\section*{Void growth in an oxide film fed by silicon adatoms}

\textbf{Student:} A round void has opened in a thin oxide film on silicon. I'm told that its radius first grows exponentially and later linearly. How can one mechanism give both laws?

\textbf{Lecturer:} The void floor makes the adatoms, and the void edge consumes them. A small void collects from its whole floor, a large one from a strip along its edge. Let me state the premises, and you can attack them.

\begin{enumerate}
\item The void is an isolated disc of radius $R(t)$ on a terrace so wide that no atomic step crosses it. The floor is bare silicon.
\item The floor creates adatoms at a uniform, constant rate $G$ per area and recaptures each adatom at a constant rate $1/\tau$. Adatoms diffuse with a constant coefficient $D$. They neither evaporate nor pass under the oxide.
\item The oxide has a vertical wall of height $h$ and contains $n_{\mathrm{ox}}$ formula units of SiO$_2$ per volume. It is removed at the wall alone, by
\begin{equation}
\mathrm{Si(adatom)}+\mathrm{SiO_2}\rightarrow 2\,\mathrm{SiO(gas)},
\label{reaction}
\end{equation}
and the gas leaves without returning.
\item The wall is perfectly reactive, so the adatom density vanishes there.
\item The adatom profile follows the moving wall quasi-steadily.
\end{enumerate}

\textbf{Student:} What density would the floor hold if there were no wall?

\textbf{Lecturer:} Creation and recapture would balance, $G=c_0/\tau$, which defines $c_0=G\tau$. With the wall present, the density $c(r,t)$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right)+\frac{c_0-c}{\tau},\qquad 0<r<R(t).
\label{diffusion}
\end{equation}
The first term on the right is diffusion with circular symmetry. The second is creation minus recapture. Premise 5 sets the left side to zero. With the exchange length $L=\sqrt{D\tau}$ this leaves
\begin{equation}
\frac{L^2}{r}\frac{d}{dr}\left(r\frac{dc}{dr}\right)+c_0-c=0 .
\label{steady}
\end{equation}

\textbf{Student:} You dropped the time derivative by decree. I'll want to see what it would have been.

\textbf{Lecturer:} You will, once we have a profile to put into it. Write $w=(c_0-c)/c_0$ and $\rho=r/L$. Then \eqref{steady} becomes
\begin{equation}
\frac{1}{\rho}\frac{d}{d\rho}\left(\rho\frac{dw}{d\rho}\right)=w ,
\label{bessel}
\end{equation}
the modified Bessel equation of order zero, with general solution $w=A\,I_0(\rho)+B\,K_0(\rho)$.

\textbf{Student:} Why may I throw away $K_0$?

\textbf{Lecturer:} Near the centre $K_0(\rho)$ behaves as $-\ln\rho$. The diffusive current through a small circle, proportional to $\rho\,dw/d\rho$, would then stay finite as the circle shrinks. That would be a point source or sink at the centre, and the premises contain none. So $B=0$. Define $x=R/L$. The condition $c(R)=0$ means $w=1$ at $\rho=x$, which gives $A=1/I_0(x)$ and
\begin{equation}
c(r)=c_0\left[1-\frac{I_0(r/L)}{I_0(x)}\right].
\label{profile}
\end{equation}

\textbf{Student:} Now the current into the wall.

\textbf{Lecturer:} Let $J$ be the number of adatoms reaching the wall per length and time, counted positive outwards. Since $I_0'=I_1$,
\begin{equation}
J=-D\left.\frac{dc}{dr}\right|_{r=R}=\frac{Dc_0}{L}\,q(x),\qquad q(x)=\frac{I_1(x)}{I_0(x)} .
\label{flux}
\end{equation}

\textbf{Student:} The wall recedes from the adatoms. Doesn't that lower the supply?

\textbf{Lecturer:} It would lower it to $J-c(R)\,dR/dt$, but $c(R)=0$. So \eqref{flux} is the full supply. When the radius grows by $dR$, the wall removes $n_{\mathrm{ox}}h\,2\pi R\,dR$ formula units. By \eqref{reaction} each costs one adatom, so
\begin{equation}
n_{\mathrm{ox}}h\,2\pi R\,dR=2\pi R\,J\,dt .
\label{balance}
\end{equation}
Dividing by $2\pi R\,n_{\mathrm{ox}}h\,dt$ gives the growth law
\begin{equation}
\frac{dR}{dt}=v\,q(R/L),\qquad v=\frac{Dc_0}{L\,n_{\mathrm{ox}}h}.
\label{speed}
\end{equation}

\textbf{Student:} Is $v$ really a speed? And why one adatom per formula unit, when two SiO molecules leave?

\textbf{Lecturer:} The product $Dc_0$ is a number per time, and $L\,n_{\mathrm{ox}}h$ is a number per length, so the quotient is a length per time. As for the count, two SiO molecules hold two silicon and two oxygen atoms. The oxide unit brings one silicon and both oxygens, and the adatom brings the other silicon.

\textbf{Student:} Then integrate it. A ratio of Bessel functions doesn't look friendly.

\textbf{Lecturer:} It is friendlier upside down. Divide \eqref{speed} by $L$ and separate the variables:
\begin{equation}
\frac{I_0(x)}{I_1(x)}\,dx=\frac{v}{L}\,dt .
\label{separated}
\end{equation}
Now use \eqref{bessel} for $w=I_0$, together with $I_0'=I_1$. It says
\begin{equation}
\frac{d}{dx}\left[x I_1(x)\right]=x I_0(x).
\label{identity}
\end{equation}
Dividing by $xI_1(x)$ turns the left side of \eqref{separated} into a logarithmic differential:
\begin{equation}
\frac{I_0(x)}{I_1(x)}=\frac{d}{dx}\ln\left[xI_1(x)\right].
\label{logder}
\end{equation}
Integrate from the starting radius $R_0=x_0L>0$ at $t=0$ and exponentiate:
\begin{equation}
x I_1(x)=x_0I_1(x_0)\,e^{vt/L}.
\label{law}
\end{equation}

\textbf{Student:} That is implicit. Could two radii satisfy it at the same time?

\textbf{Lecturer:} No. By \eqref{identity} the left side has derivative $xI_0(x)>0$ for $x>0$. It rises from zero without bound, so each time has one radius.

\textbf{Student:} The exponent is $vt/L$. So a small void's radius grows at the rate $v/L$?

\textbf{Lecturer:} Its area does. For small $x$ the series $I_1(x)=x/2+x^3/16+\dots$ gives $xI_1(x)=\tfrac12x^2[1+O(x^2)]$. The left side of \eqref{law} is then quadratic in the radius, and taking the root halves the rate:
\begin{equation}
R\simeq R_0\,e^{vt/(2L)},\qquad R\ll L .
\label{small}
\end{equation}

\textbf{Student:} Can I get that half without Bessel functions?

\textbf{Lecturer:} Yes. From \eqref{profile}, $c/c_0\le 1-1/I_0(x)$, which tends to zero with $x$. Recapture $c/\tau$ then vanishes relative to creation $c_0/\tau$, and the wall receives everything the floor makes:
\begin{equation}
2\pi R\,J\simeq\pi R^2\,\frac{c_0}{\tau}
\quad\Longrightarrow\quad
\frac{dR}{dt}\simeq\frac{c_0}{2\tau n_{\mathrm{ox}}h}\,R .
\label{area}
\end{equation}
Because $D=L^2/\tau$, the coefficient equals $v/(2L)$. It contains no $D$ at fixed $c_0$ and $\tau$: in this limit the creation rate sets the growth.

\textbf{Student:} And for a large void you'll tell me that $q$ tends to one. Prove it.

\textbf{Lecturer:} Start from the integral representation
\begin{equation}
I_0(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\,d\theta .
\label{integral}
\end{equation}
Differentiating under the integral gives $I_1$, so $q=\langle\cos\theta\rangle$, an average with the positive weight $e^{x\cos\theta}$. Hence $q<1$. One more derivative gives a variance,
\begin{equation}
q'(x)=\langle\cos^2\theta\rangle-\langle\cos\theta\rangle^2>0 ,
\label{variance}
\end{equation}
so $q$ rises and has a limit $q_\infty\le1$. From \eqref{identity}, $I_1'=I_0-I_1/x$, and therefore
\begin{equation}
q'=1-\frac{q}{x}-q^2 .
\label{riccati}
\end{equation}
As $x\to\infty$ the right side tends to $1-q_\infty^2$. Were this positive, $q$ would grow without bound, against $q<1$. So $q_\infty=1$, and
\begin{equation}
\frac{dR}{dt}\to v,\qquad R\gg L .
\label{large}
\end{equation}

\textbf{Student:} What is the picture behind this one?

\textbf{Lecturer:} At a fixed distance $s$ inside the wall of a very large void, \eqref{profile} becomes $c=c_0(1-e^{-s/L})$. The net supply per area is $(c_0-c)/\tau=(c_0/\tau)e^{-s/L}$. Integrated over $s$, it gives $c_0L/\tau=Dc_0/L$ per length of wall. A longer wall has proportionally more strip, so the speed no longer depends on $R$.

\textbf{Student:} Then a late plot of $R$ against $t$ approaches a fixed straight line?

\textbf{Lecturer:} Its slope approaches $v$, but its offset keeps drifting. Insert the standard asymptotic form $I_1(x)\simeq e^x/\sqrt{2\pi x}$ into the logarithm of \eqref{law}:
\begin{equation}
R=vt+L\ln\left[\sqrt{2\pi}\,x_0I_1(x_0)\right]-\frac L2\ln\frac RL+o(L).
\label{drift}
\end{equation}
The last logarithm grows without bound, yet its ratio to $R$ goes to zero. So ``linear'' means $R/t\to v$, with a logarithmic lag.

\textbf{Student:} Back to my complaint. What about the time derivative?

\textbf{Lecturer:} Differentiate \eqref{profile} at fixed $r$, with $x$ moving according to \eqref{speed}:
\begin{equation}
\frac{\partial c}{\partial t}=(c_0-c)\,q\,\frac{dx}{dt}=(c_0-c)\,\frac{v}{L}\,q^2 .
\label{residual}
\end{equation}
Compare this with the exchange term $(c_0-c)/\tau$ that we kept. The ratio is the same at every point of the floor:
\begin{equation}
\frac{\partial c/\partial t}{(c_0-c)/\tau}=\varepsilon q^2<\varepsilon,\qquad
\varepsilon=\frac{v\tau}{L}=\frac{c_0}{n_{\mathrm{ox}}h}.
\label{epsilon}
\end{equation}
Premise 5 therefore means $\varepsilon\ll1$: far fewer adatoms per area on the floor than formula units per area in the film. We use the leading order in $\varepsilon$, starting from the quasi-steady profile.

\textbf{Student:} And ``perfectly reactive''? Perfect compared with what?

\textbf{Lecturer:} Give the wall a finite reaction velocity $k$, so that it consumes $k\,c(R)=J-c(R)\,dR/dt$ adatoms per length and time. Its speed is then $dR/dt=k\,c(R)/(n_{\mathrm{ox}}h)<\varepsilon k$, so $J=k\,c(R)$ to leading order in $\varepsilon$. The amplitude of $w$ then changes, and the diffusive current becomes $(D/L)[c_0-c(R)]q$. Equating the two expressions yields
\begin{equation}
\frac{c(R)}{c_0}=\frac{q}{q+kL/D}<\frac{D}{kL}.
\label{finite}
\end{equation}
The last step uses $q<1$. Premise 4 is the limit $kL/D\to\infty$, so the comparison is with the diffusion velocity $D/L$.

\textbf{Student:} One last objection. Those adatoms leave holes in the floor.

\textbf{Lecturer:} They do. Integrating \eqref{balance} shows that opening the void from $R_0$ to $R$ consumes $n_{\mathrm{ox}}h\,\pi(R^2-R_0^2)$ adatoms. In the quasi-steady balance the floor supplies them all. Premise 2 therefore includes the demand that $G$ and $\tau$ stay constant while the floor loses these atoms.

\textbf{Student:} Fine. Give me a void of micrometre size on a wide Si(111) terrace at $900\,^{\circ}\mathrm{C}$.

\textbf{Lecturer:} We need kinetic parameters at that temperature, and I'll assume them, so the result belongs to the model. Take an assumed equilibrium density $c_0=0.01\ \mathrm{nm^{-2}}$, an assumed recapture time $\tau=0.01$ s and an assumed exchange length $L=1000$ nm. The film is $h=1$ nm thick, with an assumed $n_{\mathrm{ox}}=20\ \mathrm{nm^{-3}}$. Let the radius grow from $R_0=200$ nm to $R_1=2000$ nm.

\textbf{Student:} First the check on premise 5. Then $D$ and $v$.

\textbf{Lecturer:} Equation \eqref{epsilon} gives $\varepsilon=0.050\,\%$, below one per cent. The diffusion coefficient is $D=L^2/\tau=1.00 \times 10^{8}\ \mathrm{nm^2/s}$, and \eqref{speed} gives
\begin{equation}
v=\frac{Dc_0}{L\,n_{\mathrm{ox}}h}=50\ \mathrm{nm/s},\qquad \frac Lv=20\ \mathrm{s}.
\label{numbers}
\end{equation}
With $x_0=R_0/L=0.200$ and $x_1=R_1/L=2$, solving \eqref{law} for the time gives
\begin{equation}
t=\frac Lv\ln\frac{x_1I_1(x_1)}{x_0I_1(x_0)}=101\ \mathrm{s}.
\label{time}
\end{equation}

\textbf{Student:} Would either simple law have done?

\textbf{Lecturer:} Each gives too short a time. Since $I_0$ increases, \eqref{identity} gives $xI_1(x)=\int_0^x sI_0(s)\,ds<\tfrac12x^2I_0(x)$, hence $q<x/2$. We also have $q<1$. The true speed thus lies below both limiting speeds. Pure exponential growth would take $(2L/v)\ln(R_1/R_0)=92.1$ s, and pure linear growth $(R_1-R_0)/v=36$ s. Along the way the wall accelerates from $4.98$ to $34.9$ nm/s, still short of $v$: this void is crossing from one law to the other.

The comparison of the true speed with its two limits is plotted here against the void radius, with $L=1000$ nm and $v=50$ nm/s held fixed. At $R_0$ the full law almost coincides with the small-void limit. At $R_1=2L$ the two limiting lines cross, and the full law runs clearly below both, still bending over towards $v$.

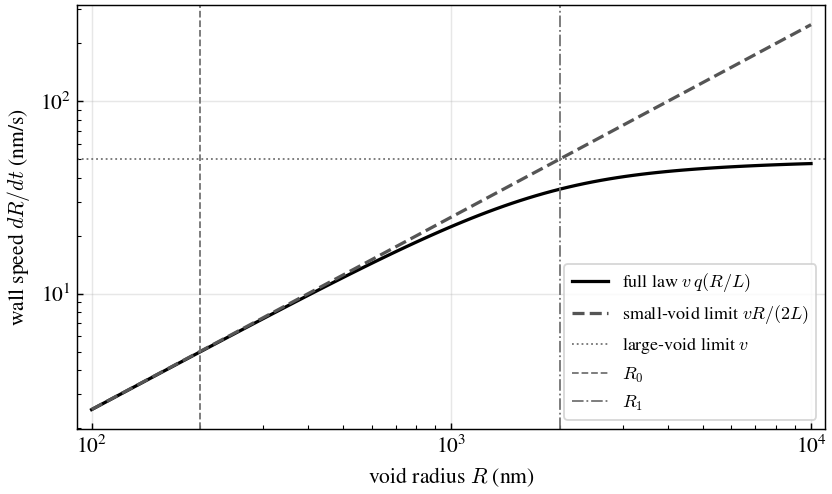

